## Continuous-growth partitioning in a concentrated SiGe melt

An excimer laser pulse has melted a Ge-rich SiGe channel, and the solid regrows into the melt at velocity $V$. Let $C_L$ and $C_S$ be the atomic fractions of Ge in the liquid and in the solid at the interface. Ge is the species called the solute here, although it is the majority; the Si fractions are $1-C_L$ and $1-C_S$. The partition coefficient is $k=C_S/C_L$.

The model rests on these premises:

- Both phases have the same atomic density $n$, and every site holds Ge or Si.
- Nothing diffuses in the solid behind the interface, and the interface layer keeps a steady composition.
- Atoms cross the interface by growth and by site exchange, in which a Ge atom on one side swaps with a Si atom on the other. Occupations on the two sides are uncorrelated.
- The swap that takes Ge from solid to liquid has the rate constant $V_D$, a velocity. The reverse swap has the rate constant $K_eV_D$. Both $V_D$ and $K_e>0$ are independent of composition and velocity.

The conditions are $V=$ 0.5 m/s and $C_L=$ 0.8. The model parameters are assumed: $V_D=$ 1 m/s and $K_e=$ 0.4. The composition of the regrown solid is sought.

### A wrong attempt

**The following derivation is wrong, and so is its answer.**

Growth converts $nV$ atoms per unit area and time and carries a Ge flux $nVC_L$ into the solid. Exchange returns a net Ge flux $J$ to the liquid. The solid left behind takes up $nVC_S$, so that

$$V(C_L-C_S)=\frac{J}{n}. \tag{1}$$

Ge leaves the solid in proportion to $C_S$ and enters it in proportion to $C_L$:

$$\frac{J}{n}=V_D\,(C_S-K_eC_L). \tag{2, wrong}$$

Inserting this in (1) and collecting $C_S$ gives

$$k_{\text{wrong}}=\frac{V/V_D+K_e}{V/V_D+1}. \tag{3, wrong here}$$

For the channel this yields $k_{\text{wrong}}=$ 0.600 and a Ge fraction $C_S=$ 0.480 in the solid.

### The symptom

Let the melt be pure Ge, $C_L=1$. Equation (3) then gives a solid whose Si fraction is

$$1-k_{\text{wrong}}=\frac{1-K_e}{1+V/V_D},$$

which equals 0.400 for the stated parameters. The solid would contain Si that the melt does not have.

A second check works at the actual composition. The same reasoning is applied to Si, with $x_L=1-C_L$ and $x_S=1-C_S$. Si leaves the solid by the reverse swap, so its rate constants are $K_eV_D$ outward and $V_D$ inward. The faulty balance becomes

$$V(x_L-x_S)=V_D(K_ex_S-x_L),\qquad x_S=x_L\,\frac{V/V_D+1}{V/V_D+K_e}.$$

This gives a Si fraction of 0.333. Added to the Ge fraction from (3), it makes 0.813 instead of 1.

### The faulty line

Equation (1) is a count of atoms and holds under the premises. The error lies in (2). With pure Ge on both sides, $C_S=C_L=1$, it predicts

$$\frac{J}{n}=V_D(1-K_e),$$

which is nonzero for $K_e\ne1$, although there is no Si atom with which Ge could swap. The fractions of the exchange partners are missing.

### The mended derivation

A swap that moves Ge from solid to liquid needs Ge on the solid site and Si on the liquid site. Since the occupations are uncorrelated, this pair has probability $C_S(1-C_L)$. The reverse swap needs the pair with probability $C_L(1-C_S)$. Hence

$$\frac{J}{n}=V_D\left[C_S(1-C_L)-K_eC_L(1-C_S)\right]. \tag{4}$$

At $V=0$, equation (1) requires $J=0$, and for $0<C_L<1$ this fixes the meaning of the exchange parameter:

$$K_e=\frac{C_S(1-C_L)}{C_L(1-C_S)}\quad\text{at } V=0.$$

Thus $K_e$ is a ratio of composition ratios, whereas $k$ is a ratio of fractions.

For a moving interface, write $v=V/V_D$ and insert (4) in (1):

$$v(C_L-C_S)=C_S(1-C_L)-K_eC_L+K_eC_LC_S.$$

Moving all terms with $C_S$ to one side gives

$$C_S\left[v+1-C_L+K_eC_L\right]=C_L(v+K_e),$$

and therefore

$$\boxed{k=\frac{V/V_D+K_e}{V/V_D+1-(1-K_e)C_L}.} \tag{5}$$

Equation (5) passes the tests that (3) failed. At $C_L=1$ its denominator becomes $v+K_e$, so $k=1$ and pure Ge freezes as pure Ge. The Si fraction in the solid follows from (5) as

$$1-C_S=\frac{(1-C_L)(1+v)}{v+1-(1-K_e)C_L}. \tag{6}$$

The same expression results when Si is taken as the solute, with $C_L\to1-C_L$, $K_e\to1/K_e$ and $V_D\to K_eV_D$. The two fractions then add up to 1.

Two limits follow. As $C_L\to0$, equation (5) reduces to the dilute law (3). As $V/V_D\to\infty$ at fixed $C_L$, $k\to1$: the solid takes on the composition of the liquid at the interface.

As the melt becomes richer in Ge, $k$ from (5) climbs from its dilute value to 1 at each velocity, whereas the faulty (3) stays at the dilute value. The plot shows $k$ against $C_L$ from (5) for $V=$ 0.1, 0.5 and 5 m/s, and from (3) for $V=$ 0.5 m/s, with $V_D=$ 1 m/s and $K_e=$ 0.4 held fixed.

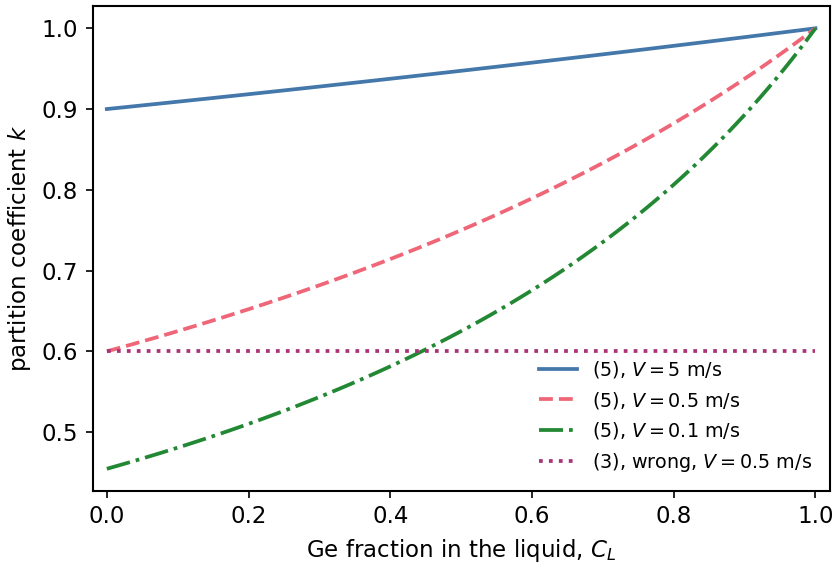

For the channel, (5) gives $k=$ 0.882 and a Ge fraction $C_S=$ 0.706. The Si fraction in the solid is 0.294.

### The size of the error

Dividing (3) by (5) gives

$$\frac{k_{\text{wrong}}}{k}=1-\frac{(1-K_e)C_L}{1+V/V_D}. \tag{7}$$

For $0<K_e<1$ and $C_L>0$ the slip therefore makes $k$ too small. In the channel the relative shortfall is 32 %. The Ge fraction of the solid comes out too low by 0.226, and the Si fraction too high by the same amount.

The same comparison at three growth velocities, with $C_L$, $K_e$ and $V_D$ unchanged, gives:

| $V$ (m/s) | $C_S$ from (5) | $C_S$ from (3), wrong | Difference |
|---|---|---|---|
| 0.1 | 0.645 | 0.364 | 0.282 |
| 0.5 | 0.706 | 0.480 | 0.226 |
| 5 | 0.783 | 0.720 | 0.0626 |

The difference shrinks from row to row.

The slip also affects the velocity inferred from a required composition. Solving (1) with (4) for $V$ gives

$$V=V_D\,\frac{C_S(1-C_L)-K_eC_L(1-C_S)}{C_L-C_S}. \tag{8}$$

Suppose the solid is to contain a Ge fraction of 0.75 while the liquid at the interface stays at $C_L=$ 0.8. Equation (8) requires $V=$ 1.40 m/s. The faulty flux (2) would instead require

$$V_{\text{wrong}}=V_D\,\frac{C_S-K_eC_L}{C_L-C_S},$$

which is 8.60 m/s, too high by a factor of 6.14. These figures belong to the model with its assumed $V_D$ and $K_e$.